Appendix. The Brinkman–Rice transition of a model oxide under pressure

A.1 Problem

A model metallic oxide has the stoichiometry of V₂O₃, with two metal sites per formula unit. All data below belong to the model; none is a measured property of V₂O₃. The N metal sites are equivalent, and each carries one orbital. They hold N electrons, N/2 of each spin (half filling), described by the Hubbard Hamiltonian

H = Σ(i≠j) Σ(σ) t_ij c†_iσ c_jσ + U Σ(i) n_i↑ n_i↓.   (1)

Here c†_iσ creates an electron of spin σ on site i, n_iσ = c†_iσ c_iσ, and U ≥ 0 is the on-site repulsion. The hopping amplitudes t_ij produce a single band ε_k. Its density of states per site and per spin is taken to be semi-elliptic, with half-width D:

ρ(ε) = [2/(πD²)] √(D² − ε²) for |ε| ≤ D,   (2)

and zero outside this interval. The integral of ρ is 1.

The pressure p is a control parameter that widens the band according to

D(p) = D₀(1 + κp),   (3)

with an assumed coefficient κ = 0.02 GPa⁻¹. The repulsion U is taken to be independent of pressure. Neither D₀ nor U is known.

The specific-heat coefficient γ is the limit of C/T for T → 0, where C is the electronic heat capacity per mole of formula units. Two made-up readings are given:

γ₁ = 80 mJ/(mol K²) at p₁ = 3 GPa,
γ₂ = 40 mJ/(mol K²) at p₂ = 5 GPa.

Use the Gutzwiller approximation for paramagnetic, translation-invariant states, and treat the excitations of the metal as Landau quasiparticles.

(a) Derive the double occupancy d, the ground-state energy per site E and the critical repulsion Uc at which the metal ends.

(b) Derive the quasiparticle weight Z, the mass ratio m*/m and the coefficient γ.

(c) Determine D₀ and U from the readings, and evaluate U/Uc, m*/m, d and E at the two pressures.

(d) Find the critical pressure pc, describe the approach to it, and predict γ at p₃ = 2 GPa and p₄ = 8 GPa.

(e) Find how U and pc change when the assumed κ is halved or doubled.

A.2 Solution of (a): the variational ground state

Let |Φ⟩ be a Slater determinant of Bloch states with N/2 electrons of each spin. In this state the two spin species are independent, and each occupies a given site with probability 1/2. The four configurations of a site (empty, ↑, ↓ and doubly occupied) therefore have probability 1/4 each.

The trial state reweights these configurations:

|Ψ⟩ = Π(i) P_i |Φ⟩.   (4)

The operator P_i multiplies the empty and the doubly occupied configuration of site i by a number a ≥ 0, and the two singly occupied configurations by a number b ≥ 0. At half filling a lattice configuration with ν doubly occupied sites also has ν empty sites. Its amplitude is thus multiplied by b^N (a²/b²)^ν, so that Eq. (4) is the Gutzwiller state, with one factor a²/b² for each double occupancy. A common factor in a and b changes nothing but the norm. We fix it by requiring that the mean of P_i² in |Φ⟩ be 1:

(a² + b²)/2 = 1.   (5)

Operators P_i on different sites commute. In the expectation value of an operator in |Ψ⟩, every site l on which that operator does not act therefore contributes a factor P_l². The Gutzwiller approximation consists in replacing each such factor by its mean value 1. The norm of |Ψ⟩ is then 1, and what remains is an expectation value in |Φ⟩ that involves one or two sites. All results below rest on this premise.

For the on-site quantities the approximation gives

⟨n_iσ⟩ = (a² + b²)/4 = 1/2,   d = ⟨n_i↑ n_i↓⟩ = a²/4.

The density is unchanged, and d can serve as the variational parameter:

a² = 4d,   b² = 2 − 4d,   0 ≤ d ≤ 1/2.   (6)

For the hopping term we need P_i c†_iσ P_i. Adding an electron turns either an empty site into a singly occupied one, or a singly occupied site into a doubly occupied one. In both cases one of the two factors P_i gives a and the other gives b, so that

P_i c†_iσ P_i = ab c†_iσ.

The adjoint relation holds for c_iσ. A hop involves two sites and acquires the factor ab twice. For i ≠ j,

⟨c†_iσ c_jσ⟩ = q ⟨Φ|c†_iσ c_jσ|Φ⟩,   q = a²b² = 8d(1 − 2d).   (7)

The uncorrelated value d = 1/4 gives q = 1, and d = 0 gives q = 0.

Since q ≥ 0 multiplies all hopping amplitudes alike, the energy is lowest when |Φ⟩ is the Fermi sea of the free band. For the symmetric density of states (2), this fills the states with ε_k < 0. The free kinetic energy per site, summed over both spins, is

e₀ = 2 ∫ ε ρ(ε) dε (from −D to 0),

and is negative. The energy per site of the trial state is

E(d) = q e₀ + Ud = −8|e₀| d(1 − 2d) + Ud.   (8)

Define

Uc = 8|e₀|,   u = U/Uc.   (9)

Completing the square in Eq. (8) gives

E(d) = 16|e₀| [d − (1 − u)/4]² − |e₀|(1 − u)².

For U < Uc the vertex of this parabola lies inside the allowed interval of d, and it is the minimum:

d = (1 − U/Uc)/4,   (10)

E = e₀(1 − U/Uc)².   (11)

At this minimum 1 − 2d = (1 + u)/2, and Eq. (7) becomes

q = (1 − u)(1 + u) = 1 − (U/Uc)².   (12)

For U ≥ Uc the vertex lies at d ≤ 0, so the minimum over the allowed interval is at its end, d = 0. Then q = 0 and E = 0: every site holds one electron, and the expectation value of every hop vanishes. The passage from the metal to this localized state at U = Uc is the Brinkman–Rice transition.

For the band (2), the substitution ε = Dy gives

e₀ = (4D/π) ∫ y √(1 − y²) dy (from −1 to 0) = −4D/(3π),

and hence

Uc = 32D/(3π) = 3.40 D.   (13)

When U is fixed and D varies, it is convenient to define the critical half-width

Dc = 3πU/32,   so that   u = Dc/D.   (14)

The model is metallic for D > Dc.

A.3 Solution of (b): quasiparticles and specific heat

The momentum distribution n_kσ is the Fourier transform of ⟨c†_iσ c_jσ⟩. By Eq. (7) the terms with i ≠ j are q times those of |Φ⟩, while the term with i = j is 1/2 in both states. If f_kσ denotes the occupation numbers of |Φ⟩, then

n_kσ = 1/2 + q(f_kσ − 1/2).

At the Fermi surface f_kσ falls from 1 to 0, and n_kσ falls from (1 + q)/2 to (1 − q)/2. The quasiparticle weight is the height of this jump, so Z = q.

Excited states are obtained by using in Eq. (4) a determinant with particle–hole excitations, at a fixed number of electrons of each spin. Equations (5) to (7) still apply, and the total energy is

q Σ(k,σ) ε_k f_kσ + NUd.

Moving one electron from k to k′ costs q(ε_k′ − ε_k). The accompanying readjustment of d does not contribute at first order, because the energy is stationary in d. The quasiparticle band is therefore Zε_k. It has the Fermi surface of the free band, and its Fermi velocity is smaller by the factor Z. We define m*/m as the ratio of the free to the renormalized Fermi velocity, so that m is the band mass at the same pressure. Then

Z = m/m* = 1 − (U/Uc)².   (15)

The quasiparticle band has the half-width

W = ZD = D − Dc²/D.   (16)

At low temperature the quasiparticles are distributed according to the Fermi function f = 1/(eˣ + 1), with x = Zε/(kB T). Their chemical potential stays at the band centre, because ρ is even and the band is half filled. To leading order in T we keep Z at its ground-state value. Using

Zε ∂f/∂T = kB x²/[4 cosh²(x/2)],

we find the heat capacity per site, for both spins,

C_site = (2kB²T/Z) ∫ ρ(kB T x/Z) x²/[4 cosh²(x/2)] dx.

In the limit kB T/W → 0 the density of states may be taken at the band centre, where ρ(0) = 2/(πD). The remaining integral over the whole real axis is π²/3. Thus

C_site/T → (2π²/3) kB² ρ(0)/Z = 4π kB²/(3ZD).

One mole of formula units contains 2NA sites, where NA is the Avogadro constant. The molar coefficient is therefore

γ = A/(ZD) = A/W,   (17)

A = 8π NA kB²/3 = 6.002 mJ eV/(mol K²).

The free band at the same pressure has γ_free = A/D, so that γ/γ_free = m*/m.

A.4 Solution of (c): the parameters of the model

By Eq. (17), one reading fixes the product ZD but not its two factors. The second reading, together with the pressure law (3), separates them. Write s₁ = 1 + κp₁ and s₂ = 1 + κp₂, so that the half-widths are D₁ = s₁D₀ and D₂ = s₂D₀. Let W₁ = A/γ₁ and W₂ = A/γ₂. Multiplying Eq. (16) by D gives, at the two pressures,

Dc² = s₁²D₀² − s₁D₀W₁,
Dc² = s₂²D₀² − s₂D₀W₂.

The left sides are equal because U does not depend on pressure. Subtracting the equations and dividing by D₀ gives

D₀ = (s₂W₂ − s₁W₁)/(s₂² − s₁²).   (18)

The first equation then yields

Dc = √[D₁(D₁ − W₁)],   U = 32Dc/(3π).   (19)

A solution with U > 0 requires D₁ > W₁. From Eq. (18),

D₁ − W₁ = s₂(s₁W₂ − s₂W₁)/(s₂² − s₁²),

so for s₂ > s₁ the condition is γ₁/γ₂ > s₂/s₁. The coefficient must fall with pressure faster than that of the free band, which is proportional to 1/D. The data satisfy this condition, since γ₁/γ₂ = 2 and s₂/s₁ = 1.038.

The readings give the quasiparticle half-widths

W₁ = [6.002 mJ eV/(mol K²)] / [80 mJ/(mol K²)] = 0.07503 eV,
W₂ = [6.002 mJ eV/(mol K²)] / [40 mJ/(mol K²)] = 0.1501 eV.

With s₁ = 1.06 and s₂ = 1.10, Eq. (18) gives

D₀ = (0.1651 eV − 0.07953 eV)/0.0864 = 0.9900 eV.

The half-widths at the two pressures are D₁ = 1.049 eV and D₂ = 1.089 eV. From Eq. (19),

Dc = √(1.049 eV × 0.9743 eV) = 1.011 eV,

U = (32/(3π)) × 1.011 eV = 3.433 eV.

At p₁ the free kinetic energy is e₀ = −4D₁/(3π) = −0.4454 eV, and Uc = 8|e₀| = 3.563 eV. Equations (10), (11) and (15) give

U/Uc = 0.9636,   Z = 0.0715,   m*/m = 14.0,
d = 0.00910,   E = −0.591 meV.

As a check, the free band has γ_free = A/D₁ = 5.72 mJ/(mol K²), and multiplication by m*/m returns the reading γ₁.

At p₂ we have e₀ = −0.4622 eV and Uc = 3.697 eV, and

U/Uc = 0.9285,   Z = 0.138,   m*/m = 7.26,
d = 0.0179,   E = −2.36 meV.

The energy E is the sum of the kinetic term Ze₀ and the interaction term Ud. At p₁ these are −31.84 meV and 31.25 meV. By Eqs. (11) and (12), the fraction of the kinetic energy that survives their cancellation is

E/(Ze₀) = (1 − u)/(1 + u),

which is 0.0185 at p₁.

A.5 Solution of (d): the critical pressure

The transition occurs where D(p) = Dc. From Eq. (3),

pc = (Dc/D₀ − 1)/κ = 0.0214/(0.02 GPa⁻¹) = 1.07 GPa.   (20)

At zero pressure U/Uc = Dc/D₀ = 1.021, which exceeds 1. The model is therefore localized at p = 0 and becomes metallic above pc.

To describe the metal near pc, factorize Eq. (16) as W = (D − Dc)(D + Dc)/D and use D − Dc = κD₀(p − pc). Equation (17) becomes

γ = A D/[κD₀(D + Dc)(p − pc)].   (21)

As p decreases to pc, the ratio D/(D + Dc) tends to 1/2, and

γ(p − pc) → A/(2κD₀) = 152 mJ GPa/(mol K²).

Thus γ and m*/m diverge as 1/(p − pc). The weight Z and the double occupancy d = (D − Dc)/(4D) vanish linearly in p − pc.

The plot below shows γ from Eq. (21) against p − pc on logarithmic axes, for κ = 0.02 GPa⁻¹, D₀ = 0.990 eV and U = 3.43 eV, together with the asymptote A/[2κD₀(p − pc)] and the free-band value A/D. Both readings lie close to the asymptote, in the range where γ is far above the free-band value. Only at much higher pressure, with Eq. (3) taken to hold throughout, does γ leave the asymptote and approach A/D, as m*/m tends to 1.

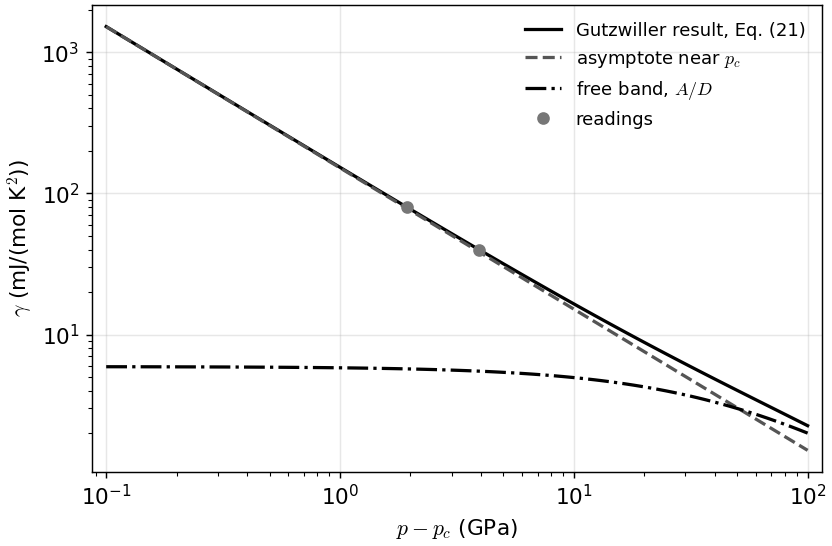

The response of γ to pressure follows from Eq. (16), which gives dW/dD = 1 + u². Hence

d ln W/d ln D = (1 + u²)/(1 − u²) = 2m*/m − 1,

and, with Eqs. (3) and (17),

−d ln γ/dp = [κ/(1 + κp)] (2m*/m − 1).   (22)

The first factor is the response of the free band, 0.0189 GPa⁻¹ at p₁. The correlations multiply it by 27.0, giving 0.509 GPa⁻¹.

The order of the transition is read from the energy. In the metal, Eqs. (11), (13) and (14) give

E = −[4/(3π)] (D − Dc)²/D,   dE/dD = −4Z/(3π).

Both expressions vanish at Dc and join continuously to E = 0 in the localized state. The second derivative d²E/dD² jumps from 0 on the localized side to −8/(3πDc) on the metallic side. With D as the prescribed control parameter, the transition is therefore continuous.

The predictions follow by inserting D(p) into Eqs. (10), (11), (14), (15) and (17). In the table, the rows at p₁ and p₂ reproduce the readings, and the first and last rows are the predictions.

p (GPa) | D (eV) | U/Uc | m*/m | d | E (meV) | γ (mJ/(mol K²))
2 | 1.030 | 0.9821 | 28.2 | 0.00447 | −0.140 | 164
3 | 1.049 | 0.9636 | 14.0 | 0.00910 | −0.591 | 80
5 | 1.089 | 0.9285 | 7.26 | 0.0179 | −2.36 | 40
8 | 1.148 | 0.8805 | 4.45 | 0.0299 | −6.96 | 23.3

Between p₃ and p₄ the band widens by 11.5 percent, while γ falls by a factor of 7.07.

A.6 Solution of (e): dependence on the assumed coefficient

The half-widths W₁ and W₂ follow from the readings without the use of κ. So does the kinetic energy in the metal, Ze₀ = −4W/(3π). The separation of W into Z and D does depend on κ. Repeating Eqs. (18) to (20) with the same readings gives:

κ (GPa⁻¹) | D₀ (eV) | U (eV) | m*/m at p₁ | pc (GPa)
0.01 | 1.93 | 6.62 | 26.5 | 1.04
0.02 | 0.990 | 3.43 | 14.0 | 1.07
0.04 | 0.517 | 1.84 | 7.72 | 1.12

From the first row to the last, U falls by a factor of 3.61, whereas pc rises by 8.4 percent.

The limit κ → 0 at fixed readings explains this difference. In that limit s₂² − s₁² approaches 2κ(p₂ − p₁), and Eq. (18) gives

κD₀ → (W₂ − W₁)/[2(p₂ − p₁)].

The quantities D₀, U and m*/m therefore grow as 1/κ. Expanding the square root in Eq. (19) for W₁/D₁ → 0 gives D₁ − Dc → W₁/2. Since pc = p₁ − (D₁ − Dc)/(κD₀), the critical pressure has a finite limit:

pc → p₁ − W₁(p₂ − p₁)/(W₂ − W₁) = (p₁γ₁ − p₂γ₂)/(γ₁ − γ₂) = 1 GPa.   (23)

This is the pressure at which the straight line through the two values of 1/γ reaches zero. For the assumed κ, the full result pc = 1.07 GPa lies 7.0 percent above that limit, and it corresponds to U = 3.43 eV and D₀ = 0.990 eV.